Edge loads for stretching a nickel stamp along one axis

A nickel imprint stamp must grow by 20 parts per million (ppm) along x and keep its length along y. The task is to find the tensile stresses that actuators must apply to its edges.

Premises and conventions

The stamp is a flat single-crystal plate with its normal and all its edges along the cube axes of the crystal. It is square, with side 60 mm and thickness 0.5 mm. The pattern field is centred on it and measures 26 mm along x and 33 mm along y.

Strains are small, measured from the unloaded stamp, and positive for stretching. Stresses are positive in tension. The x edges are the two edges whose normals point along x; they carry the stress σx. The y edges carry σy. Both stresses are uniform along the edge and through the thickness, there is no shear load, and the two large faces are free, so σz = 0. The response is linear elastic, and the centre of the stamp neither moves nor rotates.

Young's modulus E and Poisson's ratio ν refer to a pull along a cube axis with the other faces free. In terms of the stiffnesses C11 and C12 of a cubic crystal they are

E = (C11 − C12)(C11 + 2 C12)/(C11 + C12)
ν = C12/(C11 + C12)

The compiled room-temperature values listed by D. N. Blaschke, C11 = 248.1 GPa and C12 = 154.9 GPa, give E = 129 GPa and ν = 0.384.

Wrong attempt

The following solution is wrong. Write e for the wanted x strain.

Line 1. The wanted strains are εx = e and εy = 0.

Line 2. For a plate with free faces, σx = E(εx + ν εy)/(1 − ν²). With the strains of line 1 this becomes σx = E e/(1 − ν²).

Line 3. No strain is wanted along y, so no load is needed there. The y edges stay free: σy = 0.

Wrong answer: pull the x edges with 3.03 MPa and leave the y edges free.

The symptom

Put the proposed loads back into Hooke's law. With σz = 0, the in-plane strains are

εx = (σx − ν σy)/E
εy = (σy − ν σx)/E

For σx = E e/(1 − ν²) and σy = 0 they give

εx = e/(1 − ν²)
εy = −ν e/(1 − ν²)

Neither strain is the wanted one. The stamp stretches by 23.5 ppm along x instead of 20 ppm, and its y strain is −9.02 ppm instead of zero. The minus sign means that the pattern shrinks along y.

The faulty line

Line 3 is at fault. It treats zero strain and zero stress as the same condition. A free y edge means σy = 0, and the second strain equation then reads εy = −ν σx/E. Requiring εy = 0 as well forces σx = 0, because ν is not zero here. The first strain equation then gives εx = 0. A stamp with free y edges and no y strain is therefore a stamp that is not stretched at all.

Line 2 is correct for the strains of line 1, but it belongs to a pair of equations. Its partner fixes σy, and line 3 overrules that partner.

Mended derivation

Step 1. Solve the two strain equations for the stresses. Multiply the second by ν and add it to the first:

εx + ν εy = (σx − ν σy + ν σy − ν² σx)/E = σx(1 − ν²)/E

Hence

σx = E(εx + ν εy)/(1 − ν²)

Exchanging x and y gives the partner:

σy = E(εy + ν εx)/(1 − ν²)

Each wanted pair of strains thus fixes both edge stresses.

Step 2. Scale x alone. Setting εx = e and εy = 0 gives

σx = E e/(1 − ν²)
σy = ν E e/(1 − ν²) = ν σx

The y edges must be pulled too. Their tension cancels the sideways contraction that the x load would cause.

For the nickel stamp, σx = 3.03 MPa and σy = 1.16 MPa. Multiplying each stress by the edge area, side times thickness, gives a force of 90.8 N on each x edge and 34.9 N on each y edge.

Step 3. Check by substitution. The y strain is (ν σx − ν σx)/E = 0. The x strain is σx(1 − ν²)/E = e. Both requirements are met.

The y strain rises through zero at the same y tension, 1.16 MPa, at which the x strain has fallen to the wanted 20 ppm. The plot shows both strains of the nickel stamp against σy, with σx held at 3.03 MPa. Its left end, σy = 0, is the wrong answer with free y edges, where both strains miss their targets.

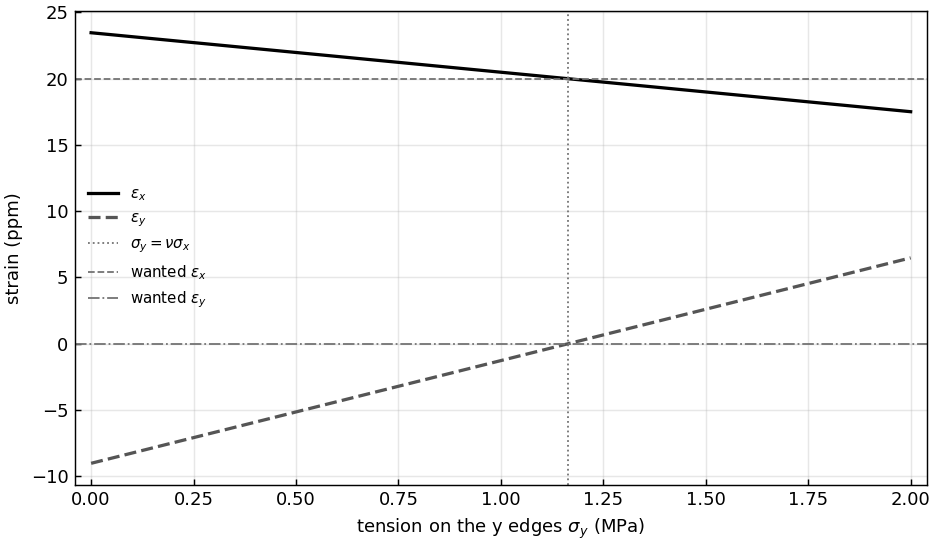

Step 4. Scale both axes equally. Setting εx = εy = e gives

σx = σy = E e(1 + ν)/(1 − ν²) = E e/(1 − ν)

Enlarging this stamp by 20 ppm along both axes therefore takes 4.19 MPa on all four edges. This is larger than the x stress of step 2 by the factor 1 + ν.

Size of the error

The wrong answer has the right σx and lacks the whole of σy, which is 1.16 MPa. The resulting strain errors, obtained minus wanted, are

along x: e/(1 − ν²) − e = ν² e/(1 − ν²), or 3.47 ppm
along y: −ν e/(1 − ν²), or −9.02 ppm

The y error is larger in magnitude than the x error by the factor 1/ν. The free edges thus do most harm along the axis that was meant to stay unchanged.

A uniform strain moves a point in proportion to its distance from the centre. The field boundary lies half a field width away, so the placement errors there are

at the x boundaries: 45.1 nm too far outward
at the y boundaries: 149 nm too far inward
at a field corner: 156 nm in total, from the root of the sum of squares

Lowering the x stress does not cure this. With free y edges, σx = E e = 2.58 MPa does produce the wanted x strain, but it leaves εy = −ν e. The y boundaries then still sit 127 nm too far inward. Removing the y error while keeping the x stretch requires the tension σy = ν σx on the y edges.